# Surface modes of a cone from conical functions

## Premises and conventions

I place the apex of an infinite circular cone at the origin and its axis along $\theta=0$ in spherical coordinates $(r,\theta,\varphi)$. The region $0\le\theta<\alpha$ has permittivity $\varepsilon_{\rm in}$ and the region $\alpha<\theta\le\pi$ has $\varepsilon_{\rm out}$, with $0<\alpha<\pi$. Both permittivities are real, nonzero, local and isotropic at the frequency considered. Retardation is left out, there is no free charge, and fields carry the factor $e^{-i\omega t}$. Then

$$\mathbf E=-\nabla\phi,\qquad \nabla\cdot(\varepsilon\,\mathbf E)=0 .$$

I treat fields independent of $\varphi$. In each region $\nabla^2\phi=0$. At $\theta=\alpha$ the potential and $\varepsilon\,\partial_\theta\phi$ are continuous.

A prime on the Legendre function $P$ means a derivative with respect to its argument. A prime on a function of $\theta$ means $d/d\theta$.

## Radial part

I insert $\phi=R(r)f(\theta)$ in Laplace's equation. With separation constant $\lambda$,

$$\frac{d}{dr}\left(r^2\frac{dR}{dr}\right)=\lambda R,\qquad \frac{1}{\sin\theta}\left(\sin\theta\, f'\right)'=-\lambda f .$$

The boundary conditions hold at every $r$, so both regions share the same $R$ and the same $\lambda$.

Let $s=\ln(r/r_0)$ with a reference radius $r_0$, and write $R=e^{-s/2}u(s)$. Since $r\,d/dr=d/ds$, the radial operator is $\frac{d}{ds}\left(\frac{d}{ds}+1\right)$. Acting on $e^{-s/2}u$ it gives $e^{-s/2}\left(u''-\tfrac14u\right)$, where primes on $u$ denote $d/ds$. Hence

$$\frac{d^2u}{ds^2}=\left(\lambda+\tfrac14\right)u .$$

I define a cone mode by the requirement that $u$ stay bounded for $s\to-\infty$ and for $s\to+\infty$. A nonzero bounded solution requires $\lambda+\frac14=-\tau^2$ with real $\tau$, because any other value gives exponentials that grow at one end or the other. Therefore

$$R=\left(\frac r{r_0}\right)^{-1/2+i\tau},\qquad \lambda=-k,\qquad k=\tau^2+\tfrac14 .$$

At $\tau=0$ the bounded solution is $u=\text{const}$, which this formula includes. The angular equation depends on $\tau^2$, so $\tau\ge0$ covers all permittivity ratios.

## Angular part: the conical function

The angular equation is now

$$\frac1{\sin\theta}\left(\sin\theta\,f'\right)'=k f .$$

I set $x=\sin^2(\theta/2)$. Then $dx/d\theta=\frac12\sin\theta$ and $\sin^2\theta=4x(1-x)$, so

$$\frac{d}{dx}\left[x(1-x)\frac{df}{dx}\right]=kf .$$

Both indices at $x=0$ are zero. One solution is a power series; the other contains $\ln x$. The logarithmic solution has a nonzero limit of $\sin\theta\,f'$ on the axis, which is the flux of a line charge. The absence of free charge excludes it from the region that contains $\theta=0$.

For $f=\sum_n c_nx^n$ with $c_0=1$, comparing powers of $x$ gives

$$(n+1)^2c_{n+1}=\left[n(n+1)+k\right]c_n=\left[\left(n+\tfrac12\right)^2+\tau^2\right]c_n .$$

This is the series of a hypergeometric function, and I call its sum $p$:

$$p(\theta)={}_2F_1\left(\tfrac12+i\tau,\tfrac12-i\tau;1;\sin^2\tfrac\theta2\right)=P_{-1/2+i\tau}(\cos\theta).$$

The last equality holds because $\nu=-\frac12+i\tau$ satisfies $\nu(\nu+1)=-k$ and both functions equal one at $\theta=0$.

The ratio $c_{n+1}/c_n$ tends to one, so the series converges for $0\le x<1$, that is, for $0\le\theta<\pi$. Every $c_n$ is positive. Hence

$$p(\theta)>0,\qquad p'(\theta)>0\qquad(0<\theta<\pi).$$

The angular equation is unchanged by $\theta\to\pi-\theta$. The solution regular on the axis $\theta=\pi$ is therefore $p(\pi-\theta)=P_{-1/2+i\tau}(-\cos\theta)$.

## Matching at the cone surface

I write $f=A\,p(\theta)$ inside and $f=B\,p(\pi-\theta)$ outside. The two boundary conditions are

$$A\,p(\alpha)=B\,p(\pi-\alpha),\qquad \varepsilon_{\rm in}A\,p'(\alpha)=-\varepsilon_{\rm out}B\,p'(\pi-\alpha).$$

The minus sign comes from differentiating $p(\pi-\theta)$. Division of the second equation by the first gives

$$\frac{\varepsilon_{\rm in}}{\varepsilon_{\rm out}}=-F(\tau,\alpha),\qquad F=\frac{g(\pi-\alpha)}{g(\alpha)},\qquad g(\theta)=\frac{p'(\theta)}{p(\theta)} .$$

To return to Legendre notation I use $p'(\alpha)=-\sin\alpha\,P'(\cos\alpha)$ and $p'(\pi-\alpha)=-\sin\alpha\,P'(-\cos\alpha)$. With $P=P_{-1/2+i\tau}$,

$$\boxed{\frac{\varepsilon_{\rm in}}{\varepsilon_{\rm out}}=-\frac{P(\cos\alpha)\,P'(-\cos\alpha)}{P'(\cos\alpha)\,P(-\cos\alpha)}}$$

Both values of $g$ are positive, so $F>0$: the two permittivities have opposite signs.

## On which side of $-1$ the ratio lies

From $p''+\cot\theta\,p'=kp$ I obtain a Riccati equation for $g$:

$$g'=k-g^2-\cot\theta\,g .$$

Near the axis $p=1+k\theta^2/4+\dots$, hence $g=k\theta/2+\dots$ and $g'\to k/2>0$.

Suppose $g'$ had a first zero at $\theta_1$ in $(0,\pi)$. Differentiating the Riccati equation gives

$$g''=-2gg'-\cot\theta\,g'+\frac{g}{\sin^2\theta},$$

so $g''(\theta_1)=g(\theta_1)/\sin^2\theta_1>0$. But $g'$ would come down to zero from positive values, which requires $g''(\theta_1)\le0$. The contradiction shows that $g'>0$ throughout $(0,\pi)$.

For $\alpha<\pi/2$ we have $\pi-\alpha>\alpha$, so $F>1$ and the ratio lies below $-1$. For $\alpha=\pi/2$ we have $F=1$ at every $\tau$, the condition for a plane surface. For $\alpha>\pi/2$ the relation $F(\tau,\alpha)=1/F(\tau,\pi-\alpha)$ puts the ratio between $-1$ and $0$.

## The limit of large $\tau$

I factor the right-hand side of the Riccati equation:

$$g'=(U-g)(g+V),\qquad U=\sqrt{k+\tfrac14\cot^2\theta}-\tfrac12\cot\theta,\qquad V=U+\cot\theta .$$

Both $U$ and $V$ are positive. Since $g'>0$, the difference $D=U-g$ is positive. It obeys

$$D'=U'-(g+V)D .$$

Differentiation of $U$ gives

$$U'=\frac1{2\sin^2\theta}\left[1-\frac{\cot\theta}{2\sqrt{k+\frac14\cot^2\theta}}\right]<\frac1{\sin^2\theta},$$

because the fraction in brackets has magnitude below one.

Now I fix an angle $\theta_0$ in $(0,\pi)$ and look at the interval $[\theta_0/2,\theta_0]$. Let $M$ be the maximum of $1/\sin^2\theta$ there. The function $V$ decreases with $\theta$, so $V\ge V_0=V(\theta_0)$ on this interval. Thus $D'\le M-V_0D$, and integration gives

$$0<D(\theta_0)\le D(\theta_0/2)\,e^{-V_0\theta_0/2}+\frac M{V_0}.$$

For large $\tau$, $V_0$ grows as $\tau$, while $D(\theta_0/2)<U(\theta_0/2)$ grows no faster than $\tau$. The right-hand side is therefore $O(1/\tau)$. Expanding $U$ as well,

$$g(\theta_0)=\tau-\tfrac12\cot\theta_0+O(1/\tau).$$

I use this at $\theta_0=\alpha$ and at $\theta_0=\pi-\alpha$, where the cotangent changes sign:

$$F=\frac{\tau+\frac12\cot\alpha+O(1/\tau)}{\tau-\frac12\cot\alpha+O(1/\tau)}=1+\frac{\cot\alpha}{\tau}+O(1/\tau^2).$$

The permittivity ratio tends to $-1$ for every fixed $\alpha$.

## The ratios form one continuous band

It remains to show that $F$ is monotonic in $\tau$. Let $\gamma=\partial_k\ln g$ at fixed $\theta$. Dividing the Riccati equation by $g$ gives $(\ln g)'=k/g-g-\cot\theta$, and its derivative with respect to $k$ is

$$\gamma'=\frac1g-\left(\frac kg+g\right)\gamma=-a\Delta,\qquad a=\frac{k+g^2}{g},\qquad \Delta=\gamma-\frac1{k+g^2}.$$

Differentiating $\Delta$ with respect to $\theta$,

$$\Delta'=-a\Delta+\frac{2gg'}{(k+g^2)^2}.$$

The last term is positive, since $g$ and $g'$ are. Near the axis $g\approx k\theta/2$, so $\gamma\to1/k$, $\Delta\to0$ and $a\approx2/\theta$. The integrating factor $\mu$, defined by $\mu'=a\mu$ and $\mu>0$, then vanishes as $\theta^2$. Thus $\mu\Delta$ starts from zero and has positive derivative. It follows that $\Delta>0$ and $\gamma'<0$ for $0<\theta<\pi$.

For $\alpha<\pi/2$ this gives

$$\frac{\partial\ln F}{\partial k}=\gamma(\pi-\alpha)-\gamma(\alpha)<0 .$$

So $F$ decreases strictly and continuously from $F(0,\alpha)$ towards one as $\tau$ goes from zero to infinity. For these axisymmetric modes the band is

$$-F(0,\alpha)\le\frac{\varepsilon_{\rm in}}{\varepsilon_{\rm out}}<-1\qquad(0<\alpha<\pi/2),$$

and each ratio in it belongs to one value $\tau\ge0$. For $\alpha>\pi/2$ the reciprocal relation gives the band $-1<\varepsilon_{\rm in}/\varepsilon_{\rm out}\le-F(0,\alpha)$.

Cones with half-angles of 20° and 50° are compared here with their complements of 160° and 130°, through $-\varepsilon_{\rm in}/\varepsilon_{\rm out}=F(\tau,\alpha)$ on a logarithmic scale, with $\alpha$ fixed along each curve. As $\tau$ grows, the first two curves fall towards the plane-surface value 1 and the other two rise towards it. The logarithmic scale shows the reciprocal relation as a mirror symmetry about that value.

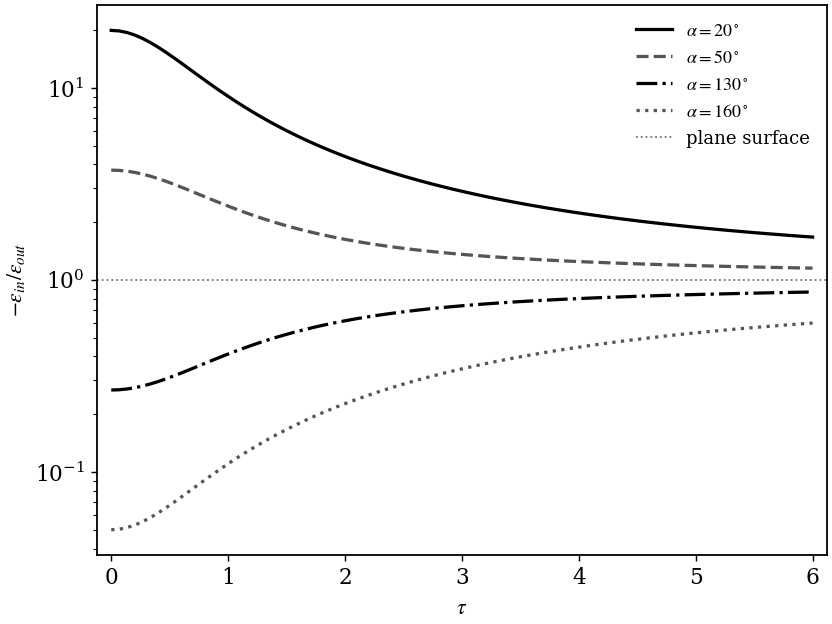

The edge has a closed form. At $\tau=0$ the series for $p$ is that of the complete elliptic integral $K$,

$$p(\theta)=\frac2\pi K(x),\qquad K(x)=\int_0^{\pi/2}\frac{d\psi}{\sqrt{1-x\sin^2\psi}} .$$

With $E(x)=\int_0^{\pi/2}\sqrt{1-x\sin^2\psi}\,d\psi$ and $dK/dx=[E-(1-x)K]/[2x(1-x)]$, I find

$$g(\theta)=\frac{\sin\theta}{2K}\frac{dK}{dx}=\frac1{\sin\theta}\left[\frac{E(x)}{K(x)}-1+x\right].$$

Setting $m=\sin^2(\alpha/2)$, the angle $\pi-\alpha$ corresponds to $x=1-m$. The sines cancel in the quotient:

$$F(0,\alpha)=\frac{E(1-m)/K(1-m)-m}{E(m)/K(m)-1+m}.$$

## Field near the apex

For $\phi=\phi_0(r/r_0)^{-1/2+i\tau}f(\theta)$ the field components are

$$E_r=\left(\tfrac12-i\tau\right)\frac\phi r,\qquad E_\theta=-\frac{f'}{f}\frac\phi r .$$

Since $|(r/r_0)^{i\tau}|=1$,

$$|\mathbf E|=\frac{|\phi_0|}{r_0}\left(\frac r{r_0}\right)^{-3/2}\sqrt{k f^2+f'^2}.$$

At fixed $\theta$ the amplitude grows as $r^{-3/2}$ towards the apex. The integral of $|\mathbf E|^2r^2$ over $r$ from $r_1$ to $r_2$ is proportional to $\ln(r_2/r_1)$, so equal ratios of radii contribute equally. The phase factor $e^{i\tau\ln(r/r_0)}$ repeats when $r$ is multiplied by $e^{2\pi/\tau}$.

## Numerical illustration: phonon polaritons on a polar cone

In place of a silicon carbide cone I take a model polar semiconductor in vacuum, $\varepsilon_{\rm out}=1$. It has one undamped infrared-active phonon and the isotropic permittivity

$$\varepsilon_{\rm in}(\omega)=\varepsilon_\infty\frac{\omega_{\rm LO}^2-\omega^2}{\omega_{\rm TO}^2-\omega^2}.$$

The parameters are assumed: $\varepsilon_\infty=$ 6.5, and wavenumbers $\omega/(2\pi c)$ of 800 cm$^{-1}$ for the transverse and 970 cm$^{-1}$ for the longitudinal phonon. The frequencies below belong to this model.

Setting $\varepsilon_{\rm in}=-F$ and solving for $\omega^2$,

$$\omega^2=\frac{\varepsilon_\infty\omega_{\rm LO}^2+F\omega_{\rm TO}^2}{\varepsilon_\infty+F}
=\omega_{\rm LO}^2-\frac{F}{\varepsilon_\infty+F}\left(\omega_{\rm LO}^2-\omega_{\rm TO}^2\right).$$

The factor $F/(\varepsilon_\infty+F)$ increases with $F$, so $\omega$ falls as $F$ rises. On a cone with $\alpha<\pi/2$ the frequency therefore rises with $\tau$.

For a half-angle $\alpha=$ 20° the formulas give:

| $\tau$ | $\varepsilon_{\rm in}=-F$ | wavenumber (cm$^{-1}$) |
|---|---|---|
| 0 | −20.0 | 844.9 |
| 1 | −9.04 | 875.1 |
| 2 | −4.40 | 905.2 |
| 4 | −2.24 | 929.5 |
| $\to\infty$ | $\to-1$ | $\to$ 949.1 |

The band of axisymmetric cone modes runs from 844.9 cm$^{-1}$, included, up to the plane-surface value 949.1 cm$^{-1}$, not included.

I follow the mode $\tau=4$ from $r=$ 50 nm to $r=$ 5 nm. At the outer radius the retardation parameter $(\omega r/c)\sqrt{F}$ is 0.0437, below $1/10$. The phase repeats each time the radius changes by a factor 4.81, so this stretch holds 1.47 periods. Over the same stretch the field amplitude at fixed $\theta$ grows by a factor 31.6.